Problem

Two model films of hydrogenated silicon nitride, SiNx:H, represent a charge-trap storage layer grown by plasma-enhanced chemical vapour deposition (PECVD). Square brackets denote numbers of atoms or bonds per unit volume. Both films have the ratio x = [N]/[Si] = 1.2, a hydrogen content c = 20 percent of all atoms, and an assumed mass density ρ = 2.5 g/cm³. A fraction f of the hydrogen is bound to silicon and the rest to nitrogen, with f = 0.7 in film A and f = 0.3 in film B. The atomic masses are m(Si) = 28.085 amu, m(N) = 14.007 amu and m(H) = 1.008 amu.

The network obeys two premises:

1. Coordination is full: each Si atom forms four single bonds, each N atom three and each H atom one.
2. There are no N–N bonds and no H₂ molecules in the film.

(a) Derive the Si–Si bond density D in terms of [Si], [N], [Si–H] and [N–H], and state how hydrogen changes it.

(b) Find the bond densities of both films. Compare D with the estimate that omits the hydrogen terms.

(c) Find the largest f that the premises allow at the given x and c. For each film's f, find the ratio x at which the Si–Si bonds vanish.

(d) An anneal removes 50 percent of the Si–H bonds and 25 percent of the N–H bonds of film A. The hydrogen escapes as H₂, the volume and the numbers of Si and N atoms stay fixed, and both premises hold afterwards. Find the new D.

(e) In a planar cell with assumed parameters, the nitride has thickness d = 6 nm and relative permittivity εn = 7. A blocking layer of thickness t = 6 nm and relative permittivity εb = 4 separates it from the gate. Assume that a fraction η = 0.001 of the Si–Si bonds, spread uniformly, captures one electron each. Find the threshold-voltage shift for film A, film B and annealed film A.

Solution

(a) Bond balance

The premises leave four kinds of bond: Si–N, Si–Si, Si–H and N–H. We count the bond ends on each element.

Silicon supplies 4[Si] ends. A Si–N or Si–H bond uses one of them, and a Si–Si bond uses two:

4[Si] = [Si–N] + 2D + [Si–H].  (1)

Nitrogen supplies 3[N] ends. A Si–N or N–H bond uses one:

3[N] = [Si–N] + [N–H].  (2)

Subtracting (2) from (1) eliminates [Si–N] and gives

D = (4[Si] − 3[N] + [N–H] − [Si–H])/2.  (3)

At fixed [Si] and [N], the derivatives of (3) are

∂D/∂[Si–H] = −1/2,  ∂D/∂[N–H] = +1/2.

Hydrogen on silicon occupies a silicon end that would otherwise belong to a Si–Si bond, so it removes half a bond per H atom. Hydrogen on nitrogen occupies a nitrogen end and displaces a silicon end from a Si–N bond. That end must pair with another silicon end, which adds half a bond per H atom.

As a check, the bonding graph H₃Si–SiH₂–NH₂ has two Si atoms, one N atom, two N–H bonds and five Si–H bonds. Equation (3) gives (8 − 3 + 2 − 5)/2 = 1, the number of Si–Si bonds in the graph.

(b) Densities in the two films

Let n be the total atom density. Silicon and nitrogen share the fraction 1 − c in the ratio 1 : x, so

[Si] = n(1 − c)/(1 + x),  [N] = x[Si],  [H] = cn.  (4)

The mean mass per atom is

m = (1 − c)(m(Si) + x m(N))/(1 + x) + c m(H) = 16.5 amu = 2.74 × 10⁻²³ g.

Hence n = ρ/m = 9.11 × 10²² cm⁻³, and both films have

[Si] = 3.31 × 10²² cm⁻³,
[N] = 3.98 × 10²² cm⁻³,
[H] = 1.82 × 10²² cm⁻³.

Omitting the hydrogen terms from (3), with these same Si and N densities, gives the estimate

D₀ = (4[Si] − 3[N])/2 = 6.63 × 10²¹ cm⁻³.

Since [Si–H] = f[H] and [N–H] = (1 − f)[H], the full balance reads

D = D₀ + (1 − 2f)[H]/2.  (5)

The Si–N density follows from (2) as 3[N] − [N–H].

Film A:
[Si–H] = 1.28 × 10²² cm⁻³
[N–H] = 5.47 × 10²¹ cm⁻³
[Si–N] = 1.14 × 10²³ cm⁻³
D = 2.98 × 10²¹ cm⁻³

Film B:
[Si–H] = 5.47 × 10²¹ cm⁻³
[N–H] = 1.28 × 10²² cm⁻³
[Si–N] = 1.07 × 10²³ cm⁻³
D = 1.03 × 10²² cm⁻³

The estimate D₀ is too high for film A, where D/D₀ = 0.450, and too low for film B, where D/D₀ = 1.55. Although the films have the same elemental composition, B contains 3.44 times as many Si–Si bonds as A.

The difference corresponds to the bond exchange

Si–H + Si–N → Si–Si + N–H.

Each H atom moved from silicon to nitrogen creates one Si–Si bond. The density of moved atoms, 7.29 × 10²¹ cm⁻³, therefore equals the difference between the two values of D.

(c) Limits set by the premises

Inserting (4) into (5) gives the number of Si–Si bonds per atom:

D/n = [(1 − c)(4 − 3x)/(1 + x) + c(1 − 2f)]/2.  (6)

A bond density cannot be negative. Because D falls as f rises, the condition D ≥ 0 in (5) requires

f ≤ 1/2 + D₀/[H] = 0.864.

Both films satisfy this bound. A larger f at this composition would contradict at least one premise.

The factor (4 − 3x)/(1 + x) has the derivative −7/(1 + x)², so D/n also falls as x rises. Setting (6) to zero and multiplying by 2(1 + x) gives

(1 − c)(4 − 3x) + c(1 − 2f)(1 + x) = 0,

with the solution

x₀ = [4(1 − c) + c(1 − 2f)]/[3(1 − c) − c(1 − 2f)].  (7)

For c = 0 or f = 1/2, this reduces to 4/3, the ratio of Si₃N₄. With the hydrogen sharing of film A, x₀ = 1.26, which is below 4/3. With that of film B, x₀ = 1.41, which is above 4/3.

The curves of D/n against x reach zero on opposite sides of 4/3, where the estimate D₀/n vanishes. They follow (6) at c = 20 percent, and the hydrogen term shifts the curve for f = 0.7 below the estimate and that for f = 0.3 above it by the same amount at every x. Beyond each zero, (6) turns negative and the premises cannot both hold.

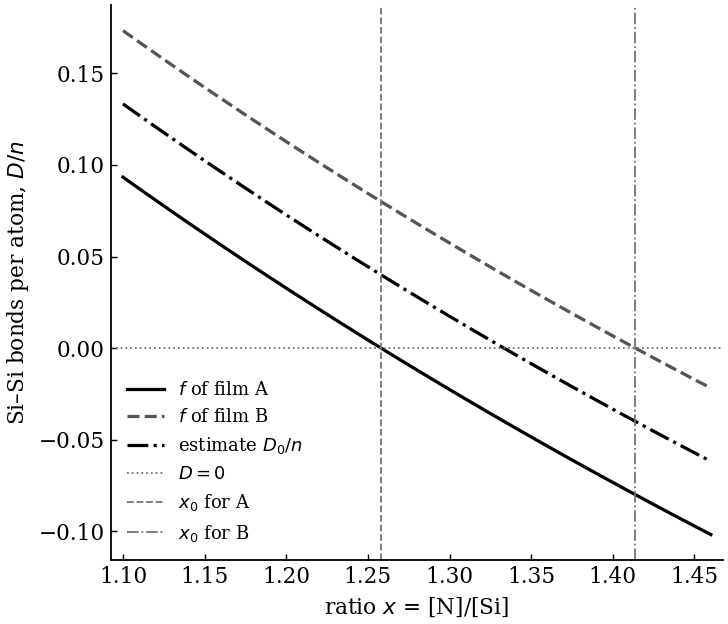

Thus a film with x = 4/3 and the hydrogen content and sharing of B still contains Si–Si bonds. Equations (4) and (6) give their number per silicon atom as

D/[Si] = 7c(1 − 2f)/[6(1 − c)] = 0.117.

(d) Anneal

Let Δ denote the final value minus the initial value. With [Si] and [N] fixed, (3) gives

ΔD = (Δ[N–H] − Δ[Si–H])/2.  (8)

The effect of releasing one H₂ molecule depends on where its atoms were bound:

2 Si–H → Si–Si + H₂ adds one Si–Si bond.
Si–H + N–H → Si–N + H₂ leaves their number unchanged.
2 N–H + Si–Si → 2 Si–N + H₂ removes one.

Equation (8) depends on the net losses and holds for any sequence of these steps. Film A loses 6.38 × 10²¹ cm⁻³ of Si–H bonds and 1.37 × 10²¹ cm⁻³ of N–H bonds, so

ΔD = (6.38 × 10²¹ cm⁻³ − 1.37 × 10²¹ cm⁻³)/2 = 2.51 × 10²¹ cm⁻³.

The annealed film has D = 5.49 × 10²¹ cm⁻³, which is 1.84 times its initial value.

(e) Threshold-voltage shift

Let q be the positive elementary charge and z the depth in the nitride, measured from the blocking layer. A slice dz holds the charge −qηD dz per unit area.

At threshold, the field at the channel is the same with and without stored electrons. By Gauss's law the gate must then carry the additional charge +qηD dz per unit area. The associated displacement field crosses the blocking layer and a thickness z of nitride, and so requires the additional gate voltage

dV = (qηD dz/ε₀)(t/εb + z/εn),

where ε₀ is the vacuum permittivity. Integrating from z = 0 to z = d gives

ΔV = (qηDd/ε₀)(t/εb + d/(2εn)).  (9)

The last bracket equals 1.93 nm. The stored electron densities per unit area, ηDd, and the shifts are:

Film A: 1.79 × 10¹² cm⁻², ΔV = 0.624 V.
Film B: 6.16 × 10¹² cm⁻², ΔV = 2.15 V.
Annealed film A: 3.29 × 10¹² cm⁻², ΔV = 1.15 V.

These shifts are positive and belong to the model, since they rest on the assumed ρ, η and cell parameters. Those parameters cancel in the ratio of the shifts of B and A. That ratio, 3.44, is fixed through (6) by x, c and the two values of f.